Student: Counting a rejected state in a histogram must bias it.

Lecturer: Not with its conditional weight. Let o be the old state, n the trial, a the acceptance probability and X′ the next state. Given o and n, A(X′) has mean

B = a A(n) + (1−a) A(o).

In equilibrium X′ follows the target distribution π, so ⟨B⟩ = ⟨A⟩.

Student: Conditioning lowers variance, so recycling must win.

Lecturer: That covers one term; a sum also has covariances. Take a finite, irreducible, reversible chain with transition operator K. Let σ² and σ_w² be the large-run limits of (number of trials) × (variance of the mean) for A and B. Solve g − Kg = A − ⟨A⟩. Up to end terms, the sum of A − ⟨A⟩ consists of uncorrelated increments M = g(X′) − Kg(o). Recycling subtracts D = A(X′) − B from each. With Δ meaning trial minus old,

G = σ² − σ_w² = 2⟨MD⟩ − ⟨D²⟩ = ⟨a(1−a)[2ΔgΔA − (ΔA)²]⟩.

Student: That bracket can be negative.

Lecturer: Not on average for Barker's rule, a = π(n)/[π(o)+π(n)], with symmetric proposals. Given the trial set {o,n}, old and next states are independent draws from the same distribution. If c_k is the lag-k autocovariance of A, that of B is therefore c_(k+1). Hence

G = (c₀+2c₁+2c₂+…) − (c₁+2c₂+…) = c₀ + c₁ ≥ 0, since |c₁| ≤ c₀.

Student: And Metropolis?

Lecturer: Model methane as an ideal gas in volume V, with reservoir pressure p. The only dimensionless group of p, V and k_BT is λ = pV/(k_BT), up to powers. Restrict N to 0, 1, 2; propose insertion or deletion with probability ½ each, and reject exits. Then π_N ∝ 1, λ, λ²/2. Let A = 0, 1, −1 for N = 0, 1, 2: a difference of histogram bins.

Write F_k = ½ min(π_k, π_(k+1)), r_k = min(π_k, π_(k+1))/max(π_k, π_(k+1)) and δ_k = g_(k+1) − g_k. Summing the equation for g, weighted by π, over N ≤ k gives

F₀δ₀ = π₀(π₁−π₂), F₁δ₁ = −π₂(π₀+2π₁),
σ² = 2(F₀δ₀² + F₁δ₁²) − Var A,
G = F₀(1−r₀)(2δ₀−1) − 4F₁(1−r₁)(δ₁+1).

Expand in λ, then in 1/λ:

λ → 0: σ² ≈ 3λ − 25λ²/2, G ≈ 3λ/2 − 5λ², σ_w²/σ² ≈ ½ − 5λ/12.
λ → ∞: σ² ≈ 24/λ − 122/λ², G ≈ 12/λ − 77/λ², σ_w²/σ² ≈ ½ + 2/(3λ).

Low p, small V or high T gives the first regime; the opposite changes give the second.

Student: Both limits halve the variance. Where is the loss?

Lecturer: At λ = 2, where π₁ = π₂. Then δ₀ = 0 and r₁ = 1, leaving G = −F₀(1−r₀) = −1/20. So σ² = 4/5 rises to σ_w² = 17/20. G crosses zero at λ = 1.89 below this point and at λ = 2.14 above it.

Student: In laboratory units?

Lecturer: At 300 K and 10⁵ Pa, those crossovers are V = 78.1 nm³ and 88.5 nm³. For V = 80 nm³, λ = 1.93 and σ_w²/σ² = 1.02. After 10⁶ trials the leading standard error is 8.99 × 10⁻⁴ without recycling and 9.10 × 10⁻⁴ with it.

Recycling halves the variance in both limits but loses between the two crossovers: the plot shows σ_w²/σ² for Metropolis against V, at 300 K and 10⁵ Pa. The ratio rises above 1 only in a narrow window around λ = 2, and it approaches ½ towards both ends.

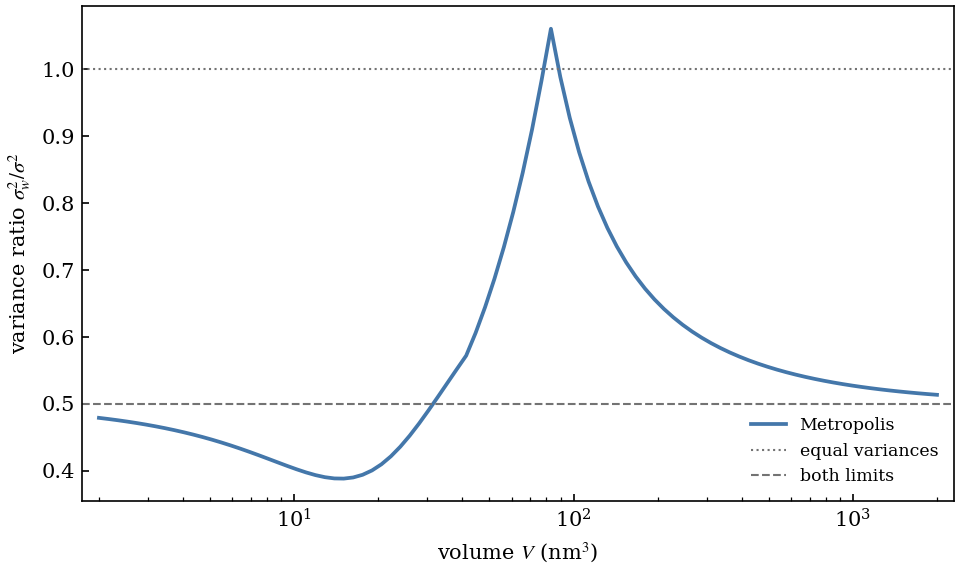

Student: Then I'll switch to Barker.

Lecturer: At λ = 2 recycling cuts Barker's variance from 12/5 to 19/15. That still exceeds the 4/5 of Metropolis without recycling.